\section{Number of harmonics needed for an exponential junction}

\subsection{Premises and conventions}

A junction carries the voltage
\begin{equation}
V(t)=V_0+V_1\cos\theta,\qquad \theta=\omega t,\qquad V_1>0 ,
\end{equation}
where $V_1$ is the amplitude, half the peak-to-peak value. The conduction current is taken to follow the instantaneous junction voltage through
\begin{equation}
i(V)=I_S\left[\exp\!\left(\frac{qV}{k_BT}\right)-1\right],
\end{equation}
with $q>0$ the elementary charge and with $I_S$ and $T$ constant over the period. Displacement current is not included, and $V$ is the voltage across the junction itself, without series resistance. Define
\begin{equation}
a=\frac{qV_1}{k_BT},\qquad v_0=\frac{qV_0}{k_BT}.
\end{equation}
The time dependence of the current is then contained in $e^{a\cos\theta}$. This function is smooth and $2\pi$-periodic, so it has the absolutely convergent Fourier series $\sum_{k=-\infty}^{\infty}c_k e^{ik\theta}$. It is also even, which gives
\begin{equation}
c_k=c_{-k}=\frac1\pi\int_0^\pi e^{a\cos\theta}\cos k\theta\,d\theta=I_k(a),
\label{eq:coef}
\end{equation}
the integral representation of the modified Bessel function of integer order. Hence
\begin{equation}
i(t)=I_S\left\{e^{v_0}\left[I_0(a)+2\sum_{k=1}^{\infty}I_k(a)\cos k\omega t\right]-1\right\}.
\label{eq:current}
\end{equation}
The mean of the exponential part is $I_Se^{v_0}I_0(a)$, and harmonic $k\ge1$ has cosine amplitude $2I_Se^{v_0}I_k(a)$. Two-sided Fourier coefficients are compared with the mean exponential current:
\begin{equation}
r_k=\frac{I_k(a)}{I_0(a)} .
\end{equation}
Both $I_S$ and $V_0$ cancel from $r_k$. For a tolerance $0<\varepsilon<1$, let $K_\varepsilon$ be the smallest $K$ for which every omitted order $k>K$ has $r_k\le\varepsilon$. The task is to find $K_\varepsilon$, and then the number of uniform time samples needed to separate the two-sided orders from $-K_\varepsilon$ to $K_\varepsilon$.

\subsection{The coefficients decrease with order}

Writing $e^{a\cos\theta}=e^{(a/2)e^{i\theta}}e^{(a/2)e^{-i\theta}}$ and multiplying the two exponential series gives
\begin{equation}
I_k(a)=\sum_{m=0}^{\infty}\frac{(a/2)^{2m+k}}{m!\,(m+k)!}>0,\qquad k\ge0 .
\label{eq:series}
\end{equation}
Differentiating (\ref{eq:coef}) with respect to $a$ brings down a factor $\cos\theta$, while integrating it by parts brings down $a\sin\theta$. The product formulas for cosines and sines then yield
\begin{equation}
I_k'=\tfrac12\left(I_{k-1}+I_{k+1}\right),\qquad
\frac{2k}{a}I_k=I_{k-1}-I_{k+1}.
\label{eq:rec}
\end{equation}
Eliminating $I_{k-1}$ gives $I_k'=I_{k+1}+(k/a)I_k$. Eliminating the higher order instead, with $k$ replaced by $k+1$, gives $I_{k+1}'=I_k-[(k+1)/a]I_{k+1}$. The ratio $R_k=I_{k+1}/I_k$ therefore obeys
\begin{equation}
\frac{dR_k}{da}=1-R_k^2-\frac{2k+1}{a}R_k .
\label{eq:riccati}
\end{equation}
By (\ref{eq:series}), $R_k\to0$ as $a\to0$. If $R_k$ reached 1 for the first time at some $a_1>0$, its derivative there could not be negative. Equation (\ref{eq:riccati}), however, gives $-(2k+1)/a_1<0$. Thus $R_k<1$ for all $a>0$ and $k\ge0$, that is,
\begin{equation}
I_{k+1}(a)<I_k(a).
\label{eq:mono}
\end{equation}
Since $r_0=1>\varepsilon$, the required number of harmonics is fixed by
\begin{equation}
r_{K_\varepsilon+1}\le\varepsilon<r_{K_\varepsilon}.
\label{eq:criterion}
\end{equation}

\subsection{A bound for every order and amplitude}

By evenness, $2\pi I_k(a)=\int_{-\pi}^{\pi}e^{a\cos z+ikz}\,dz$ along the real axis. The integrand is entire and has period $2\pi$. In a rectangle of width $2\pi$ the contributions of the vertical sides cancel, so the path can be shifted to $z=\theta+is$ with real $s$. On the new path
\begin{equation}
a\cos z+ikz=a\cosh s\cos\theta-ks+i\left(k\theta-a\sinh s\sin\theta\right).
\end{equation}
Choose $s$ such that $a\sinh s=k$, and set $w=a\cosh s=\sqrt{a^2+k^2}$. The imaginary part of the integral vanishes by symmetry, leaving
\begin{equation}
I_k(a)=\frac{e^{-ks}}{\pi}\int_0^\pi e^{w\cos\theta}\cos\!\left[k(\theta-\sin\theta)\right]d\theta,
\qquad s=\operatorname{arsinh}\frac ka .
\label{eq:shift}
\end{equation}
Replacing the oscillating cosine by 1 gives $I_k(a)\le e^{-ks}I_0(w)$. Furthermore, $d\ln I_0/da=I_1/I_0<1$ by (\ref{eq:rec}) and (\ref{eq:mono}), so $I_0(w)\le I_0(a)e^{w-a}$. Combining the two inequalities,
\begin{equation}
r_k\le e^{-\Phi_k},\qquad
\Phi_k=k\operatorname{arsinh}\frac ka-\sqrt{a^2+k^2}+a .
\label{eq:bound}
\end{equation}
This holds for every $a>0$ and $k\ge0$. In terms of the scaled order $x=k/a$,
\begin{equation}
\Phi_k=a f(x),\qquad f(x)=x\operatorname{arsinh}x-\sqrt{1+x^2}+1,\qquad f'(x)=\operatorname{arsinh}x .
\label{eq:f}
\end{equation}
Because $f'>0$ for $x>0$ and $f$ grows without limit, the equation
\begin{equation}
a f(k_\Phi/a)=L,\qquad L=\ln\frac1\varepsilon ,
\label{eq:kphi}
\end{equation}
has one positive root $k_\Phi$. All orders $k\ge k_\Phi$ satisfy the tolerance. Keeping every harmonic below $k_\Phi$ is therefore sufficient, and $K_\varepsilon\le\lceil k_\Phi\rceil-1$.

\subsection{Large amplitude and the Gaussian law}

The integral (\ref{eq:shift}) also yields the leading behaviour for $a\to\infty$. Substitute $\theta=u/\sqrt w$ and take out the factor $e^w$. The remaining exponential is $\exp[-w(1-\cos\theta)]$, which tends to $e^{-u^2/2}$ at fixed $u$. Since $1-\cos\theta\ge2\theta^2/\pi^2$ on $0\le\theta\le\pi$, it is bounded by the integrable function $e^{-2u^2/\pi^2}$. The argument of the oscillating cosine obeys
\begin{equation}
0\le k(\theta-\sin\theta)\le\frac{k\theta^3}{6}\le\frac{u^3}{6\sqrt w},
\end{equation}
where $k\le w$ was used, so it tends to zero. Dominated convergence gives
\begin{equation}
I_k(a)=\frac{e^{w-ks}}{\pi\sqrt w}\left[\int_0^\infty e^{-u^2/2}du+o(1)\right]
=\frac{e^{w-ks}}{\sqrt{2\pi w}}\,[1+o(1)] .
\end{equation}
The limit is uniform in $k$, because $w\ge a$ for every $k$. Division by the same formula for $k=0$ yields
\begin{equation}
r_k=\left(1+\frac{k^2}{a^2}\right)^{-1/4}e^{-\Phi_k}\,[1+o(1)],\qquad a\to\infty .
\label{eq:uniform}
\end{equation}

For small $x$, integrating $\operatorname{arsinh}x=x-x^3/6+O(x^5)$ from zero gives
\begin{equation}
\Phi_k=\frac{k^2}{2a}-\frac{k^4}{24a^3}+O\!\left(\frac{k^6}{a^5}\right).
\label{eq:expand}
\end{equation}
Two statements of different strength follow. If $a\to\infty$ with $k^4/a^3\to0$, the second term vanishes and so does $k/a$, hence
\begin{equation}
r_k=e^{-k^2/(2a)}\,[1+o(1)] .
\label{eq:gauss}
\end{equation}
If $k/a\to0$ while $k^2/a$ stays above a positive constant, then the logarithm obeys
\begin{equation}
\ln r_k=-\frac{k^2}{2a}\,[1+o(1)] .
\label{eq:loggauss}
\end{equation}
The condition $k\ll a$ thus secures the exponent to leading order, whereas the Gaussian value of the coefficient itself requires $k\ll a^{3/4}$.

The logarithmic statement is sufficient for counting harmonics. Let $a\to\infty$ with $L/a\to0$ and $L$ above a positive constant. For a fixed small $\eta>0$, consider the integers nearest to $(1\pm\eta)\sqrt{2aL}$. Rounding changes them by a vanishing fraction, since $aL\to\infty$. By (\ref{eq:loggauss}) their values of $\ln r_k$ approach $-(1\pm\eta)^2L$ in ratio. The lower integer therefore violates the tolerance and the upper one meets it. The monotonic order (\ref{eq:mono}) places $K_\varepsilon$ between them up to one unit, and as $\eta$ is arbitrary,
\begin{equation}
K_\varepsilon=\sqrt{2a\ln(1/\varepsilon)}\,[1+o(1)],\qquad \frac{\ln(1/\varepsilon)}{a}\to0 .
\label{eq:count}
\end{equation}

The sufficient value $k_\Phi$ can be expanded for small $L/a$. With $\lambda=L/a$, equation (\ref{eq:kphi}) reads $x^2/2-x^4/24+O(x^6)=\lambda$. Inserting $x^2=2\lambda+O(\lambda^2)$ into the quartic term gives $x^2=2\lambda(1+\lambda/6)+O(\lambda^3)$, and the square root gives
\begin{equation}
k_\Phi=\sqrt{2aL}\left[1+\frac{L}{12a}+O\!\left(\frac{L^2}{a^2}\right)\right].
\label{eq:corr}
\end{equation}
Since $\operatorname{arsinh}x<x$ for $x>0$, integration gives $f(x)<x^2/2$. Hence $k_\Phi>\sqrt{2aL}$ for every $a$ and $\varepsilon$. When $L$ is not small compared with $a$, the count follows from (\ref{eq:criterion}), with (\ref{eq:kphi}) as a sufficient value.

\subsection{Time samples and aliasing}

Let the exponential be sampled at $\theta_n=2\pi n/N$, $n=0,\dots,N-1$, and define the discrete coefficients
\begin{equation}
\hat c_k=\frac1N\sum_{n=0}^{N-1}e^{a\cos\theta_n}e^{-ik\theta_n}.
\end{equation}
Insert the Fourier series. The sum $N^{-1}\sum_n e^{i(j-k)\theta_n}$ equals 1 if $j-k$ is a multiple of $N$ and 0 otherwise. Therefore
\begin{equation}
\hat c_k=\sum_{m=-\infty}^{\infty}I_{|k+mN|}(a)
=I_k+\sum_{m=1}^{\infty}\left(I_{mN-k}+I_{mN+k}\right),\qquad 0\le k<N .
\label{eq:alias}
\end{equation}
Orders $k+mN$ fold onto order $k$. If $N\le2K$, the two-sided orders $K$ and $K-N$ are distinct and both lie between $-K$ and $K$, but their exponentials have identical samples and cannot be separated. Separation of all two-sided orders from $-K$ to $K$ therefore requires
\begin{equation}
N\ge2K+1 .
\label{eq:N}
\end{equation}

With this $N$ and $K\ge1$, all aliases of a retained order exceed $K$ in magnitude. For $1\le k\le K$ the orders $mN\pm k$ are distinct, because $2k<N$. For $k=0$ each $I_{mN}$ occurs twice, and (\ref{eq:mono}) gives $2I_{mN}<I_{mN}+I_{mN-1}$, again with distinct orders above $K$. In every case
\begin{equation}
0<\hat c_k-I_k<T_K,\qquad T_K=\sum_{j=K+1}^{\infty}I_j(a).
\end{equation}
The second relation in (\ref{eq:rec}) and positivity imply $I_{j+1}/I_j<a/[2(j+1)]$. For $j\ge K+1$ this ratio is below $a/[2(K+2)]$, so comparison with a geometric series gives
\begin{equation}
T_K<\frac{I_{K+1}(a)}{1-a/[2(K+2)]},\qquad 2(K+2)>a .
\label{eq:tail}
\end{equation}
The same sum measures the truncated waveform. The omitted part of $e^{a\cos\theta}$ is $2\sum_{k>K}I_k\cos k\theta$, whose largest magnitude is $2T_K$, reached at $\theta=0$.

\subsection{Illustration: a SiGe base-emitter junction}

Consider a model SiGe bipolar base-emitter junction that obeys the stated exponential law, driven with an amplitude of 100 mV at 300 K. The tolerance is $\varepsilon=$ 10⁻⁶. In this model the alloy composition enters through $I_S$, which cancels from $r_k$. The two governing numbers are
\begin{equation}
a=\frac{qV_1}{k_BT},\qquad L=\ln\frac1\varepsilon ,
\end{equation}
with values $a=$ 3.87 and $L=$ 13.8. Here $L>a$, so the premise $L/a\to0$ of (\ref{eq:count}) is not met. Its formula gives $\sqrt{2aL}=$ 10.3, and requiring the Gaussian (\ref{eq:gauss}) to meet the tolerance would retain 10 harmonics.

The Bessel functions themselves, inserted in (\ref{eq:criterion}), give $K_\varepsilon=$ 11. The Gaussian count is one harmonic too small. The two orders on either side of the tolerance are as follows; an entry below 1 meets it.

\begin{center}
\begin{tabular}{cccc}
\hline
Order $k$ & $r_k/\varepsilon$ & Leading form (\ref{eq:uniform})$/\varepsilon$ & $e^{-k^2/(2a)}/\varepsilon$\\
\hline
11 & 4.79 & 5.00 & 0.161\\
12 & 0.754 & 0.788 & 0.00825\\
\hline
\end{tabular}
\end{center}

The leading form, evaluated without its $o(1)$ term, places the crossing between the same two orders. The sufficient condition (\ref{eq:kphi}) has the root $k_\Phi=$ 12.2 and retains 12 harmonics, one more than necessary.

The Gaussian reaches the tolerance first, the exact ratio $r_k$ next and the bound $e^{-\Phi_k}$ last. All three are plotted against the order $k$ for $V_1=$ 100 mV and $T=$ 300 K, with the tolerance $\varepsilon=$ 10⁻⁶ marked. The curves are continued between the integers, which alone are harmonics.

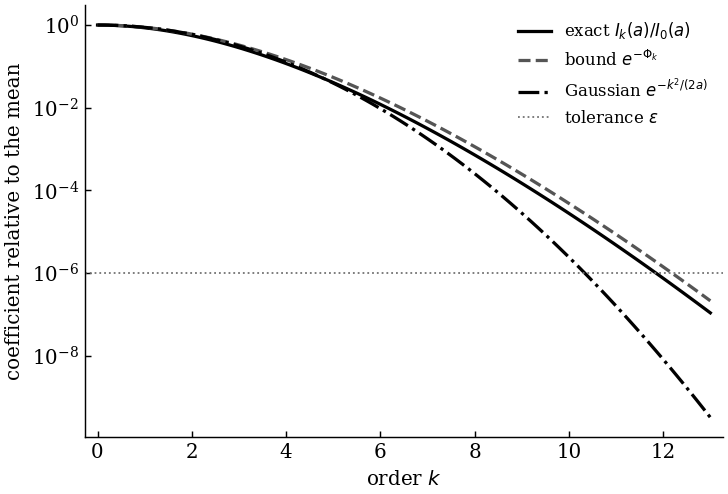

Condition (\ref{eq:N}) with $K=K_\varepsilon$ requires $N=$ 23 samples per period. By (\ref{eq:tail}), the aliasing error of each retained coefficient, divided by $I_0$, is below 0.885 $\varepsilon$ and so meets the tolerance. This tolerance refers to the mean exponential current. Relative to its own value, the highest retained coefficient is raised by 15.7 percent, mainly through the fold of order $N-K_\varepsilon=K_\varepsilon+1$. For the stated drive, temperature and tolerance, the model junction thus needs 11 harmonics besides the mean, and at least 23 uniform time samples to separate the two-sided orders from $-K_\varepsilon$ to $K_\varepsilon$.